\section*{Mixing two planes to remove interface charge and dipole}

A group-IV crystal meets a III--V crystal on a (001) plane. The aim is to find plane compositions that leave neither a macroscopic sheet charge nor a step in the mean electrostatic potential. At each \textbf{Predict} prompt, cover what follows and write your answer first.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The two crystals share one cubic lattice parameter $a$, with the diamond structure on the IV side and the zincblende structure on the III--V side. The atoms keep their ideal sites. Neighbouring (001) planes are $d=a/4$ apart, and each plane has two sites per area $a^2$, so the area per site is $A=a^2/2$.
\item Every atom has four bonds and every bond holds two electrons, shared equally by its two atoms. Each site therefore receives four valence electrons. Cores of charge $+3e$, $+4e$ and $+5e$ leave net point charges
\begin{equation}
q_{\mathrm{III}}=-1,\qquad q_{\mathrm{IV}}=0,\qquad q_{\mathrm{V}}=+1
\end{equation}
in units of the elementary charge $e>0$.
\item One relative permittivity $\varepsilon_r$ applies throughout. The field inside the IV crystal is zero, and its potential is the reference $\phi=0$.
\item The axis $z$ points from IV to III--V. Charges and potentials are averaged over each plane, so a mixed plane enters through its mean charge per site $q_n$.
\end{enumerate}

The term ``dipole shift'' means the period-averaged potential of the III--V crystal minus that of the IV crystal in this model.

\subsection*{Step 1: from charges to potentials}

Let plane 1 be the first plane that may differ from pure IV. Define the accumulated charge
\begin{equation}
S_n=\sum_{m=1}^{n}q_m .
\end{equation}

\textbf{Predict:} what is the field between planes $n$ and $n+1$?

Apply Gauss's law to a box with one face in the IV crystal, where the field vanishes, and the other face in this gap. The enclosed charge per area is $eS_n/A$, so
\begin{equation}
E_n=\frac{eS_n}{\varepsilon_0\varepsilon_rA}.
\end{equation}
The field is uniform within the gap. Since $E=-d\phi/dz$, crossing the gap gives
\begin{equation}
\phi_{n+1}=\phi_n-U S_n,\qquad
U=\frac{ed}{\varepsilon_0\varepsilon_rA}=\frac{e}{2\varepsilon_0\varepsilon_r a}.
\label{eq:step}
\end{equation}
The last form follows from $d/A=(a/4)/(a^2/2)=1/(2a)$. Plane 1 has $\phi_1=0$, because no field lies in front of it.

\subsection*{Step 2: the charge condition}

Deep in the III--V crystal the plane charges alternate between $-1$ and $+1$, so $S_n$ alternates between two values. Let $\bar S$ be their mean. The field averaged over one period $2d$ is $e\bar S/(\varepsilon_0\varepsilon_rA)$. By Gauss's law for the averaged field, the interface carries the macroscopic charge $e\bar S$ per site. A charge-free interface requires $\bar S=0$.

\textbf{Predict:} does an abrupt sequence IV, IV, III, V, III, V, \ldots\ satisfy this?

It does not. Here $S_n=-1,0,-1,0,\ldots$, so $\bar S=-1/2$. Equation~(\ref{eq:step}) then makes the potential climb by $U$ in every period.

\subsection*{Step 3: try one mixed plane}

Give plane 1 the charge $q$ and continue with complete planes V, III, V, \ldots. The accumulated charges alternate between $q$ and $q+1$, so
\begin{equation}
\bar S=q+\frac12=0\quad\Longrightarrow\quad q=-\frac12 .
\end{equation}
A mixture of IV and III has this charge when it is $\mathrm{IV}_{1/2}\mathrm{III}_{1/2}$.

\textbf{Predict:} the mean field is now zero. Is the mean potential of the III--V crystal zero too?

Use Eq.~(\ref{eq:step}) with $S_1=-1/2$ and $S_2=+1/2$:
\begin{equation}
\phi_1=0,\qquad \phi_2=\frac U2,\qquad \phi_3=0,\qquad \phi_4=\frac U2,\ldots
\end{equation}
The potential is linear in each gap, so its average over a gap is the mean of the two end values. The dipole shift is
\begin{equation}
\Delta\phi_{\mathrm{one}}=\frac12\left(0+\frac U2\right)=+\frac U4 .
\label{eq:one}
\end{equation}
Exchanging III and V reverses every charge and every potential. The plane $\mathrm{IV}_{1/2}\mathrm{V}_{1/2}$, followed by III, therefore gives $-U/4$. The charge condition has fixed $q$, so one mixed plane has no freedom left with which to cancel the shift.

\subsection*{Step 4: add a second composition}

Two conditions call for two adjustable quantities. Take the sequence
\begin{equation}
\ldots,\ \mathrm{IV},\ 
\underbrace{\mathrm{IV}_{1-x}\mathrm{III}_{x}}_{n=1},\ 
\underbrace{\mathrm{IV}_{1-y}\mathrm{V}_{y}}_{n=2},\ 
\underbrace{\mathrm{III}}_{n=3},\ 
\underbrace{\mathrm{V}}_{n=4},\ \ldots
\end{equation}
with $0\le x\le1$ and $0\le y\le1$. The plane charges are $-x,\ y,\ -1,\ +1,\ldots$, hence
\begin{equation}
S_1=-x,\qquad S_2=y-x,\qquad S_3=y-x-1,\qquad S_4=y-x,\ldots
\end{equation}

\textbf{Predict:} which relation between $x$ and $y$ removes the net charge?

Average $S_3$ and $S_4$:
\begin{equation}
\bar S=y-x-\frac12=0\quad\Longrightarrow\quad y=x+\frac12 .
\label{eq:charge}
\end{equation}
This leaves a family of charge-free interfaces with $0\le x\le 1/2$. On it, $S_2=+1/2$ and $S_3=-1/2$.

\subsection*{Step 5: the dipole condition}

\textbf{Predict:} the two ends of this family are the single-mixed-plane interfaces, with shifts $-U/4$ at $x=0$ and $+U/4$ at $x=1/2$. Where should the shift vanish if it varies linearly?

Now calculate it. Equation~(\ref{eq:step}) gives
\begin{align}
\phi_2&=0-U(-x)=Ux,\\
\phi_3&=Ux-\frac U2=U\left(x-\frac12\right),\\
\phi_4&=U\left(x-\frac12\right)+\frac U2=Ux .
\end{align}
From here the values repeat. Their mean is
\begin{equation}
\Delta\phi=\frac{\phi_3+\phi_4}{2}=U\left(x-\frac14\right),
\label{eq:shift}
\end{equation}
which is indeed linear and has the expected end values. Setting it to zero and using Eq.~(\ref{eq:charge}) gives
\begin{equation}
x=\frac14,\qquad y=\frac34 .
\end{equation}
Within this two-plane family the solution is unique, because each linear condition fixes one unknown. The planes, read from the IV side, are
\begin{equation}
\mathrm{IV}\ \big|\ \mathrm{IV}_{3/4}\mathrm{III}_{1/4}\ \big|\ 
\mathrm{IV}_{1/4}\mathrm{V}_{3/4}\ \big|\ \mathrm{III}\ \big|\ \mathrm{V}\ \big|\cdots
\label{eq:rule}
\end{equation}
Reversing all charges leaves both zero conditions intact, so the exchanged sequence also works:
\begin{equation}
\mathrm{IV}\ \big|\ \mathrm{IV}_{3/4}\mathrm{V}_{1/4}\ \big|\ 
\mathrm{IV}_{1/4}\mathrm{III}_{3/4}\ \big|\ \mathrm{V}\ \big|\ \mathrm{III}\ \big|\cdots
\end{equation}
The factor $U$ cancels from both conditions. Under the stated premises the compositions therefore depend on neither $a$ nor $\varepsilon_r$.

\subsection*{Step 6: check by counting bond electrons}

Let each atom supply a quarter of its valence electrons to each bond. A bond between atoms of charges $q_i$ and $q_j$ then receives $2+(q_i+q_j)/4$ electrons. Each site has two bonds to the next plane, so the surplus per site in the gap between planes $n$ and $n+1$ is $(q_n+q_{n+1})/2$.

\textbf{Predict:} what should the surpluses add up to at a charge-free interface?

For the general two-plane sequence, the gaps 0--1, 1--2 and 2--3 give
\begin{equation}
\frac{-x}{2}+\frac{y-x}{2}+\frac{y-1}{2}=y-x-\frac12=\bar S .
\end{equation}
All other gaps contribute zero. For $x=1/4$ and $y=3/4$ the three terms are $-1/8$, $+1/4$ and $-1/8$. Their sum is zero, so the supplied electrons fill all bonds with two each, as the second premise requires.

\subsection*{Numerical illustration: a diamond/cubic BN(001) model}

Put C for IV, B for III and N for V. Assume a common lattice parameter $a=3.6$~\AA\ and a uniform relative permittivity $\varepsilon_r=6$. The voltages below belong to this model.

The plane spacing is $d=0.900$~\AA\ and the area per site is $A=6.48$~\AA$^2$. Equation~(\ref{eq:step}) gives
\begin{equation}
U=\frac{e}{2\varepsilon_0\varepsilon_r a}=4.19\ \mathrm{V}.
\end{equation}

\textbf{Predict:} what shift does a single $\mathrm{C}_{1/2}\mathrm{B}_{1/2}$ plane followed by N leave, and what happens with two mixed planes?

By Eq.~(\ref{eq:one}), the single plane leaves
\begin{equation}
\Delta\phi_{\mathrm{one}}=+\frac U4=+1.05\ \mathrm{V}.
\end{equation}
The potential energy $-e\,\Delta\phi$ of an electron is thus lower by 1.05~eV on the BN side. For the sequence C, $\mathrm{C}_{3/4}\mathrm{B}_{1/4}$, $\mathrm{C}_{1/4}\mathrm{N}_{3/4}$, B, N, the potentials of planes 1 to 4 are
\begin{equation}
0,\qquad +1.05\ \mathrm{V},\qquad -1.05\ \mathrm{V},\qquad +1.05\ \mathrm{V}.
\end{equation}
The B and N planes have opposite potentials, so their mean is zero. The two mixed planes remove the 1.05~V shift and leave no net interface charge.

One mixed plane leaves a lasting step in the period-averaged potential, whereas two mixed planes leave only a local bump. The figure shows $\phi$ averaged over a window of length $2d$ centred at each position, for $\mathrm{C}_{1/2}\mathrm{B}_{1/2}$ followed by N and for $\mathrm{C}_{3/4}\mathrm{B}_{1/4}$, $\mathrm{C}_{1/4}\mathrm{N}_{3/4}$ followed by B, with $a=3.6$~\AA\ and $\varepsilon_r=6$ in both cases. The first curve rises to $+1.05$~V and stays there, while the second returns to zero on the BN side.

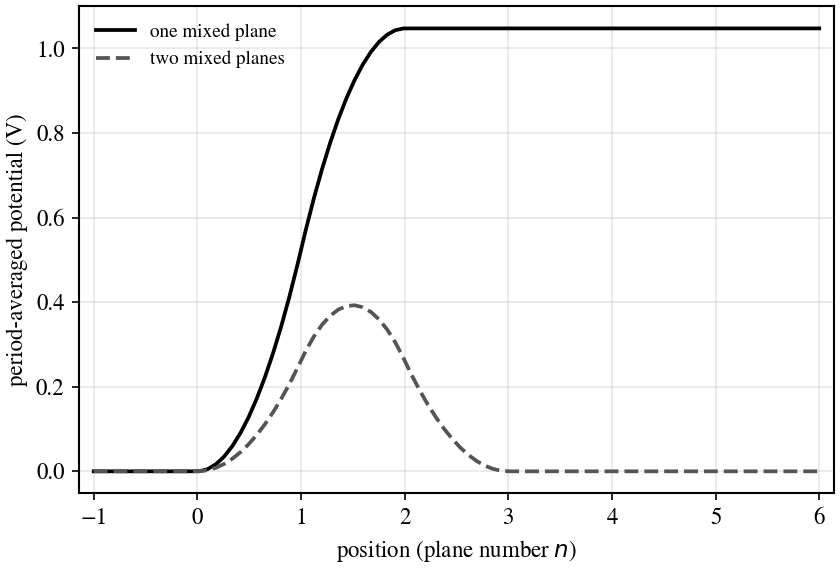

